## Strength of a ground plate against scratch direction

A long scratch of depth $a$ is modelled as a sharp, straight crack in an isotropic linear elastic half-space. The axis $x$ points from the surface into the body, $y$ is the normal of the scratch plane, and $z$ runs along the scratch. The crack occupies $0<x<a$, $y=0$, for all $z$, and its front is the line $x=a$. Remote from the crack the body carries a uniaxial tension $\sigma$ parallel to the surface, at an angle $\theta$ to $y$, with $0\le\theta<90^\circ$. Young's modulus is $E$, Poisson's ratio $\nu$ with $0\le\nu\le 1/2$, and the shear modulus $\mu=E/[2(1+\nu)]$.

Stress intensity factors are defined on the plane ahead of the front by $\sigma_{yy}\to K_I/\sqrt{2\pi\rho}$ and $\sigma_{yz}\to K_{III}/\sqrt{2\pi\rho}$, where $\rho=x-a\to0^+$.

### Problem 1. Which parts of the tension load the scratch?

Resolve the tension in the scratch axes and state which components produce a singular stress.

**Solution.** The tension acts along the unit vector $(0,\cos\theta,\sin\theta)$, so $\sigma_{ij}=\sigma t_it_j$ gives

$$\sigma_{yy}=\sigma\cos^2\theta,\qquad \sigma_{yz}=\sigma\sin\theta\cos\theta,\qquad \sigma_{zz}=\sigma\sin^2\theta .$$

A uniform $\sigma_{zz}$ puts no traction on the crack faces, whose normal is $y$, nor on the surface, whose normal is $x$. It therefore satisfies all boundary conditions with the crack present and remains uniform. It contributes nothing to the stress intensity factors.

Two loads remain. The normal stress $p=\sigma\cos^2\theta$ opens the crack. The disturbance it causes does not depend on $z$ and has $u_z=0$, so it is a plane strain field. The shear $\tau=\sigma\sin\theta\cos\theta$ acts parallel to the front, so it produces antiplane shear, which is mode III.

### Problem 2. The shear load

Find $K_{III}$ for the remote shear $\tau$.

**Solution.** In antiplane shear the displacement $u_z$ is harmonic. With $\zeta=x+iy$, try

$$\mu u_z=\tau\,\mathrm{Im}\sqrt{\zeta^2-a^2},$$

with the cut along $-a<x<a$ and the branch that tends to $\zeta$ at infinity. Differentiation gives

$$\sigma_{yz}=\tau\,\mathrm{Re}\frac{\zeta}{\sqrt{\zeta^2-a^2}},\qquad \sigma_{xz}=\tau\,\mathrm{Im}\frac{\zeta}{\sqrt{\zeta^2-a^2}} .$$

- At infinity $\sigma_{yz}\to\tau$ and $\sigma_{xz}\to0$.
- On the crack faces $\zeta$ is real and the root imaginary, so $\sigma_{yz}=0$.
- On the surface $\zeta=iy$, and both $\zeta$ and the root are imaginary, so $\sigma_{xz}=0$.

All conditions hold. Ahead of the front $\sigma_{yz}=\tau x/\sqrt{x^2-a^2}\to\tau\sqrt{a/(2\rho)}$, hence

$$K_{III}=\tau\sqrt{\pi a}.$$

At a distance $\rho'=a-x$ behind the front, the upper face has $\mu u_z\to\tau\sqrt{2a\rho'}$ and the lower face the opposite value. The relative sliding is

$$\Delta u_z=\frac{4K_{III}}{\mu}\sqrt{\frac{\rho'}{2\pi}} .$$

### Problem 3. Stress and face slope in a quarter-space

For the normal load, subtract the uniform stress $p$. What remains is a crack whose faces carry $\sigma_{yy}=-p$, with no stress at infinity. By symmetry it suffices to treat $x>0$, $y>0$, with polar coordinates $r,\varphi$ and $\varphi=0$ along $x$. The surface $\varphi=\pi/2$ is free of traction, and $\sigma_{r\varphi}=0$ on $\varphi=0$. For fields in which stress varies as $r^{\lambda-1}$, find the ratio of $\sigma_{yy}$ to the slope $v'=du_y/dr$ on $\varphi=0$.

**Solution.** Take the Airy function $U=r^{\lambda+1}F(\varphi)$ with

$$F=A\cos(\lambda+1)\varphi+B\sin(\lambda+1)\varphi+C\cos(\lambda-1)\varphi+D\sin(\lambda-1)\varphi .$$

Then $\sigma_{\varphi\varphi}=\lambda(\lambda+1)r^{\lambda-1}F$ and $\sigma_{r\varphi}=-\lambda r^{\lambda-1}F'$. The boundary conditions are $F'(0)=F(\pi/2)=F'(\pi/2)=0$. Write $S=\sin(\pi\lambda/2)$ and $c=\cos(\pi\lambda/2)$. The first condition gives $B=-D(\lambda-1)/(\lambda+1)$, and the other two become

$$(C-A)S=\frac{2\lambda c}{\lambda+1}D,\qquad c\,[\lambda(C-A)-(C+A)]=-2(\lambda-1)S\,D .$$

Eliminating $C-A$ and using $S^2+c^2=1$,

$$F(0)=A+C=\frac{2D(\lambda^2-S^2)}{(\lambda+1)\,S\,c}.$$

For the displacement, write $U=\mathrm{Re}(\bar\zeta\Phi+\chi)$. The Kolosov formulas for plane strain are

$$2\mu(u_x+iu_y)=(3-4\nu)\Phi-\zeta\overline{\Phi'}-\overline{\chi'},\qquad U_x+iU_y=\Phi+\zeta\overline{\Phi'}+\overline{\chi'} .$$

Their sum has the imaginary part $2\mu u_y+U_y=4(1-\nu)\,\mathrm{Im}\,\Phi$. On $\varphi=0$, $U_y=r^\lambda F'(0)=0$, and for real $\lambda$ the terms in $C$ and $D$ correspond to $\Phi=(C-iD)\zeta^\lambda$. Thus $u_y=-2(1-\nu)Dr^\lambda/\mu$. With $M=\mu/(1-\nu)$,

$$\frac{\sigma_{yy}}{v'}=M\tan\!\frac{\pi\lambda}{2}\,H(\lambda),\qquad H(\lambda)=1-\frac{\lambda^2}{\sin^2(\pi\lambda/2)} .$$

Both sides are analytic in $\lambda$, so the ratio continues to complex $\lambda$.

### Problem 4. The normal load

Use this ratio to find $K_I$ and the crack opening near the front.

**Solution.** Set $a=1$ for now. Define the transform $\hat g(\lambda)=\int_0^\infty g(r)\,r^{-\lambda}dr$, which resolves $g$ into powers $r^{\lambda-1}$. The slope $v'$ vanishes for $r>1$ and is bounded at the mouth, so $\hat v'$ is analytic for $\mathrm{Re}\,\lambda<1$. The unknown stress ahead of the front, taken to fall at least as fast as $1/r$, has a transform $\Sigma(\lambda)$ analytic for $\mathrm{Re}\,\lambda>0$. Problem 3 gives, in the common strip,

$$-\frac{p}{1-\lambda}+\Sigma(\lambda)=M\tan\!\frac{\pi\lambda}{2}\,H(\lambda)\,\hat v'(\lambda).$$

*Factors.* The reflection formula of the gamma function gives $\tan(\pi\lambda/2)=T_+T_-$ with

$$T_+=\frac{\Gamma(\frac12+\frac\lambda2)}{\Gamma(\frac\lambda2)},\qquad T_-=\frac{\Gamma(\frac12-\frac\lambda2)}{\Gamma(1-\frac\lambda2)} .$$

$T_+$ is analytic and nonzero for $\mathrm{Re}\,\lambda>0$, and $T_-$ for $\mathrm{Re}\,\lambda<1$. On the imaginary axis $H(i\omega)=1-\omega^2/\sinh^2(\pi\omega/2)$. This lies between 0 and 1, because $\sinh(\pi|\omega|/2)\ge\pi|\omega|/2$, and it tends to 1 exponentially. Hence $H$ has no zero in a narrow strip about the axis, and Cauchy's formula for the even function $\ln H$ gives $H=H_+(\lambda)H_+(-\lambda)$ there, with

$$\ln H_+(\lambda)=\frac{\lambda}{\pi}\int_0^\infty\frac{\ln H(i\omega)}{\omega^2+\lambda^2}\,d\omega,\qquad \mathrm{Re}\,\lambda>0 .$$

*Separation.* Divide the equation by $T_+H_+$ and remove the pole at $\lambda=1$ from the part analytic on the right. With $N=T_+(1)H_+(1)$,

$$\frac{\Sigma}{T_+H_+}-\frac{p}{1-\lambda}\left[\frac{1}{T_+H_+}-\frac1N\right]=MT_-H_+(-\lambda)\,\hat v'+\frac{p}{(1-\lambda)N}.$$

The left side is analytic to the right of the strip and the right side to its left. With square-root behaviour at the front both vanish at infinity. By Liouville's theorem both are zero, so

$$\Sigma=\frac{p}{1-\lambda}\left[1-\frac{T_+(\lambda)H_+(\lambda)}{N}\right],\qquad \hat v'=-\frac{p}{M(1-\lambda)\,N\,T_-(\lambda)H_+(-\lambda)} .$$

*Stress intensity.* As $\lambda\to+\infty$, $T_+\to\sqrt{\lambda/2}$ and $H_+\to1$. Since $T_+(1)=1/\sqrt\pi$, this gives $\Sigma\to p\sqrt\pi/[H_+(1)\sqrt{2\lambda}]$. The near-front stress $K_I/\sqrt{2\pi(r-1)}$ has the transform $K_I/\sqrt{2\lambda}$ in the same limit. Comparing the two and restoring $a$ by dimensions,

$$K_I=Y\,p\sqrt{\pi a},\qquad Y=\exp\left[-\frac1\pi\int_0^\infty\frac{\ln\!\left(1-\omega^2/\sinh^2(\pi\omega/2)\right)}{1+\omega^2}\,d\omega\right].$$

The integral yields $Y=$ 1.1215 and $Y^2=$ 1.258. The logarithm is negative, so $Y>1$.

*Opening.* As $\lambda\to-\infty$, $T_-\to\sqrt{2/|\lambda|}$ and $\hat v'\to-K_I/(M\sqrt{2|\lambda|})$. This is the transform of $v'\to-K_I/(M\sqrt{2\pi\rho'})$. Integration from the front and doubling for the two faces give

$$\Delta u_y=\frac{4(1-\nu)K_I}{\mu}\sqrt{\frac{\rho'}{2\pi}} .$$

### Problem 5. Total energy release rate

The front advances in its own plane, remaining straight. Find the energy released per unit new crack area.

**Solution.** For an advance $\delta$, the released energy equals the work needed to close the new strip again. At a distance $q$ ahead of the old front, the stress before the advance is that of the singular field at $q$. The displacement jump after it is that at $\rho'=\delta-q$. Normal stress works on $\Delta u_y$ and shear on $\Delta u_z$, so no product $K_IK_{III}$ arises:

$$G=\lim_{\delta\to0}\frac{1}{2\delta}\int_0^\delta\frac{4[(1-\nu)K_I^2+K_{III}^2]}{2\pi\mu}\sqrt{\frac{\delta-q}{q}}\,dq .$$

The integral of the root is $\pi\delta/2$. With $2\mu=E/(1+\nu)$,

$$G=\frac{(1-\nu)K_I^2+K_{III}^2}{2\mu}=\frac{1-\nu^2}{E}\left[K_I^2+\frac{K_{III}^2}{1-\nu}\right].$$

### Problem 6. Strength against direction

The scratch grows when $G$ reaches a critical value $G_c$ that does not depend on the mix of modes. Find the strength $\sigma_c(\theta)$ for fixed $a$, and show how it varies with $\theta$.

**Solution.** Insert $K_I=Y\sigma\cos^2\theta\sqrt{\pi a}$ and $K_{III}=\sigma\sin\theta\cos\theta\sqrt{\pi a}$:

$$G=\frac{(1-\nu^2)Y^2\pi a\,\sigma^2}{E}\,g(\theta),\qquad g(\theta)=\cos^4\theta+\frac{\sin^2\theta\cos^2\theta}{Y^2(1-\nu)} .$$

Setting $G=G_c$ and using $g(0)=1$,

$$\sigma_c(0)=\sqrt{\frac{EG_c}{(1-\nu^2)Y^2\pi a}},\qquad \boxed{\frac{\sigma_c(\theta)}{\sigma_c(0)}=\left[\cos^4\theta+\frac{\sin^2\theta\cos^2\theta}{Y^2(1-\nu)}\right]^{-1/2}}$$

with $Y^2=$ 1.258. The depth, $E$ and $G_c$ cancel from the ratio; Poisson's ratio remains.

To see the trend, put $w=\cos^2\theta$ and $m=1/[Y^2(1-\nu)]$. Then $g=w^2+mw(1-w)$ and $dg/dw=m+2w(1-m)$. This derivative is linear in $w$, with the end values $m$ at $w=0$ and $2-m$ at $w=1$. Since $\nu\le1/2$ and $Y>1$, $0<m<2$, so both end values are positive. Thus $g$ falls as $\theta$ grows, and the strength rises steadily from its value at $\theta=0$.

Dropping the shear term would give $\sigma_c(\theta)/\sigma_c(0)=1/\cos^2\theta$. The shear term is positive for $0<\theta<90^\circ$, so this estimate exceeds the strength set by the total energy release rate.

Dropping the shear term gives the uppermost curve in the plot of $\sigma_c(\theta)/\sigma_c(0)$ against $\theta$; the other two curves keep the term, with $\nu$ fixed at its limits 0 and 1/2. All three start together at $\theta=0$, and the overestimate grows as the scratch normal turns away from the tension. At a given inclination, the strength ratio is lower for the larger Poisson's ratio.

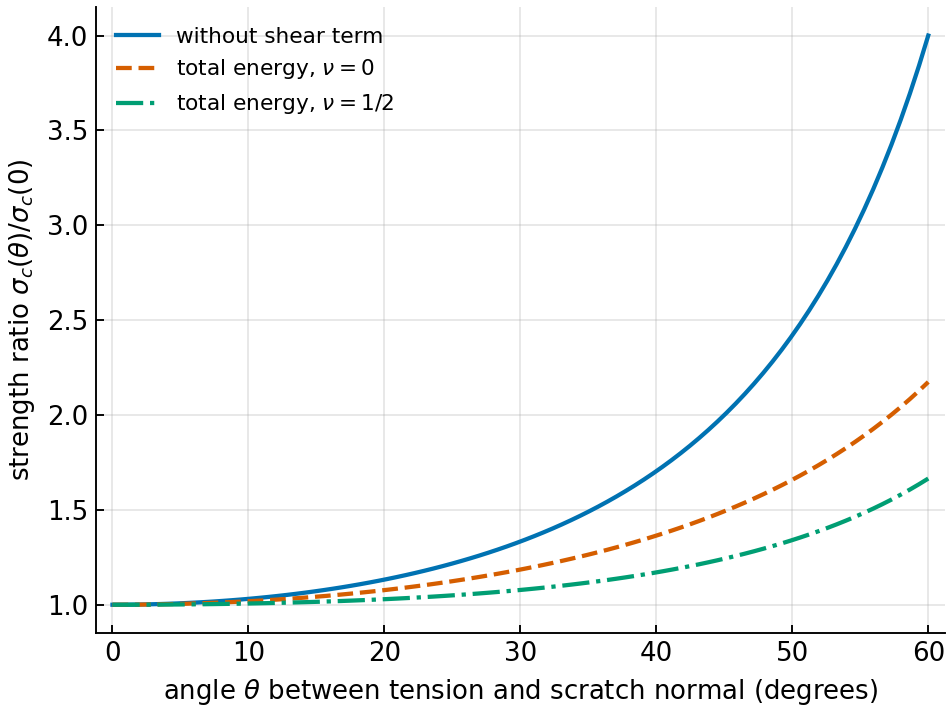

### Problem 7. A fused silica plate with a handling scratch

A fused silica photomask plate carries a long handling scratch of depth 10 µm, whose normal makes an angle of 20° with the tension. Model the plate as an isotropic half-space with assumed values $\nu=$ 0.2, $E=$ 70 GPa and $G_c=$ 8 J/m². Find the strength, and decide whether the scratch grows under a tension of 133 MPa.

**Solution.** The two terms of $g$ are

- opening: $\cos^4\theta=$ 0.7797;
- shear: $\sin^2\theta\cos^2\theta/[Y^2(1-\nu)]=$ 0.1027.

Their sum is $g=$ 0.8824, and the shear supplies 11.6 percent of the energy release rate. The strength ratio is

$$\frac{\sigma_c(\theta)}{\sigma_c(0)}=g^{-1/2},$$

which equals 1.065. For a scratch perpendicular to the tension, $\theta=0$, the model strength is 121.5 MPa. For the inclined scratch it is 129.3 MPa.

The applied tension exceeds this strength. Since $G$ varies as $\sigma^2$, $G/G_c=(\sigma/\sigma_c)^2=$ 1.06, and the scratch grows. The estimate without shear gives a strength of 137.6 MPa, which is above the applied tension, and would wrongly pass the plate under the total-energy criterion.

The result can also be read as a depth. Strength depends on $a$ and $\theta$ through the product $a\,g(\theta)$. An inclined scratch of depth $a/g=$ 11.3 µm is therefore as harmful as a perpendicular one of 10 µm. These strengths and depths belong to the model plate with the assumed constants.